# How does the two-run ensemble test respond to changes?

I sample CO₂ in a rigid carbon slit pore grand-canonically at chemical potentials $\mu_1<\mu_2$, with $\beta=1/k_BT$. Which changes sharpen the test, and which move its slope?

## Slope and error

For $N$ molecules with canonical partition function $Q_N$, run $i$ has $P_i(N)=Q_Ne^{\beta\mu_iN}/\Xi_i$, normalised by $\Xi_i$. The unknown $Q_N$ cancels:

$$\ln\frac{P_2}{P_1}=c+aN,\qquad a=\beta(\mu_2-\mu_1),\quad c=\ln\frac{\Xi_1}{\Xi_2}.$$

I pool $n/2$ samples from each run, thinned so that I can take them as independent. A sample belongs to run 2 with probability $q=1/(1+e^{-c-aN})$, so logistic regression gives the maximum-likelihood slope $\hat a$. The information matrix for $(c,a)$ is

$$n\sum_Nw\begin{pmatrix}1&N\\N&N^2\end{pmatrix},\qquad w=\frac{P_1+P_2}{2}\,q(1-q)=\frac{P_1P_2}{2(P_1+P_2)}.$$

Fixing the run sizes leaves the slope variance unchanged (Prentice–Pyke theorem). For large $n$, inversion gives

$$\operatorname{Var}\hat a=\Big[n\sum_Nw\,(N-N_w)^2\Big]^{-1},\tag{1}$$

where $N_w$ is the $w$-weighted mean. Let $P$ be the distribution at the midpoint chemical potential, with variance $\sigma^2$. For close states, $a\sigma\ll1$, $w\to P/4$, so the variance and relative error become

$$\operatorname{Var}\hat a\approx\frac{4}{n\sigma^2},\qquad r\equiv\frac{\sqrt{\operatorname{Var}\hat a}}{a}\approx\frac{2}{a\sigma\sqrt n}.\tag{2}$$

## Model pore

I assume 40 independent sites ($M$), each binding at most one molecule with fixed free energy $\mu_0$. Then $N$ is binomial, with filling $\theta=1/(1+e^{-\beta(\mu-\mu_0)})$ and $\sigma^2=M\theta(1-\theta)$.

My baseline is 300 K, midpoint filling 1/2, $n$ = 100000 and $a$ = 0.05, a gap of 1.29 meV. Equation (1) gives $r$ = 4.02%, and (2) gives 4%.

## Predictions

- **Double the gap.** The slope doubles at unchanged absolute error, so $r$ halves.
- **Double the wall area.** $M$ and $\sigma^2$ double, so $r$ falls by $\sqrt2$.
- **Fill the pore to 9/10.** Raising both potentials by $k_BT\ln9$ = 56.8 meV multiplies $\sigma^2$ by 9/25, so $r$ rises by 5/3.
- **Double the correlation time.** At fixed run length, thinning halves $n$, so $r$ rises by $\sqrt2$.
- **Widen the gap 40-fold.** The distributions separate. At half filling $w\le\sqrt{P_1P_2}/4=P/[4\cosh^M(a/4)]$, so $r$ must exceed (2) by at least the factor $\cosh^{M/2}(a/4)$ = 11.0.

## Calculation

Summing (1) over the model's binomial distributions gives:

| Change | $r$/baseline from (2) | $r$/baseline from (1) |
|---|---|---|
| Gap doubled | 0.500 | 0.509 |
| Area doubled | 0.707 | 0.711 |
| Filling 9/10 | 1.67 | 1.66 |
| Correlation time doubled | 1.41 | 1.41 |
| Gap widened 40-fold | 0.0250 | 1.10 |

The first four predictions hold within 3%. The widest gap loses so much overlap that it is less precise than the baseline.

The plot below shows $r$ against the gap $a$ from (1), from (2) and from the lower bound, which is (2) times $\cosh^{M/2}(a/4)$, at midpoint filling 1/2 with $M$ = 40 and $n$ = 100000. While $a\sigma\ll1$ the three curves coincide and $r$ falls as $1/a$. As the distributions separate, the error from (1) passes through a minimum and then rises steeply, so widening the gap sharpens the test only up to a point.

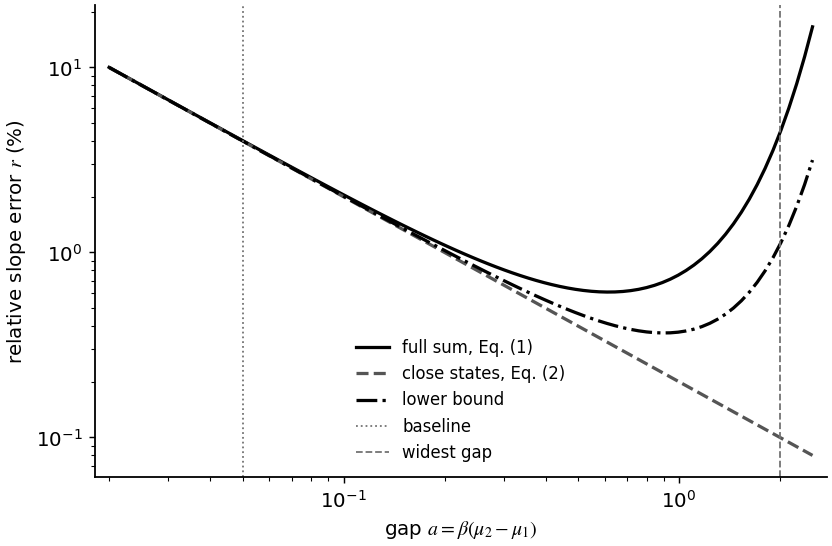

## Faulty samplers

If the sampler uses $T'$ = 330 K at unchanged chemical potentials, I predict a lower slope, $aT/T'$. Solving the likelihood equation with the faulty distributions gives a change of −9.09%. That is 2.26 baseline standard errors, or 4.44 standard errors of the doubled-gap design.

If instead both fugacities are wrongly doubled, $Q_N$ effectively gains a factor $2^N$, which cancels in the ratio. The midpoint filling rises from 1/2 to 2/3 while the slope stays at 0.05. The slope test therefore cannot detect an error that multiplies $Q_N$ by the same factor in both runs.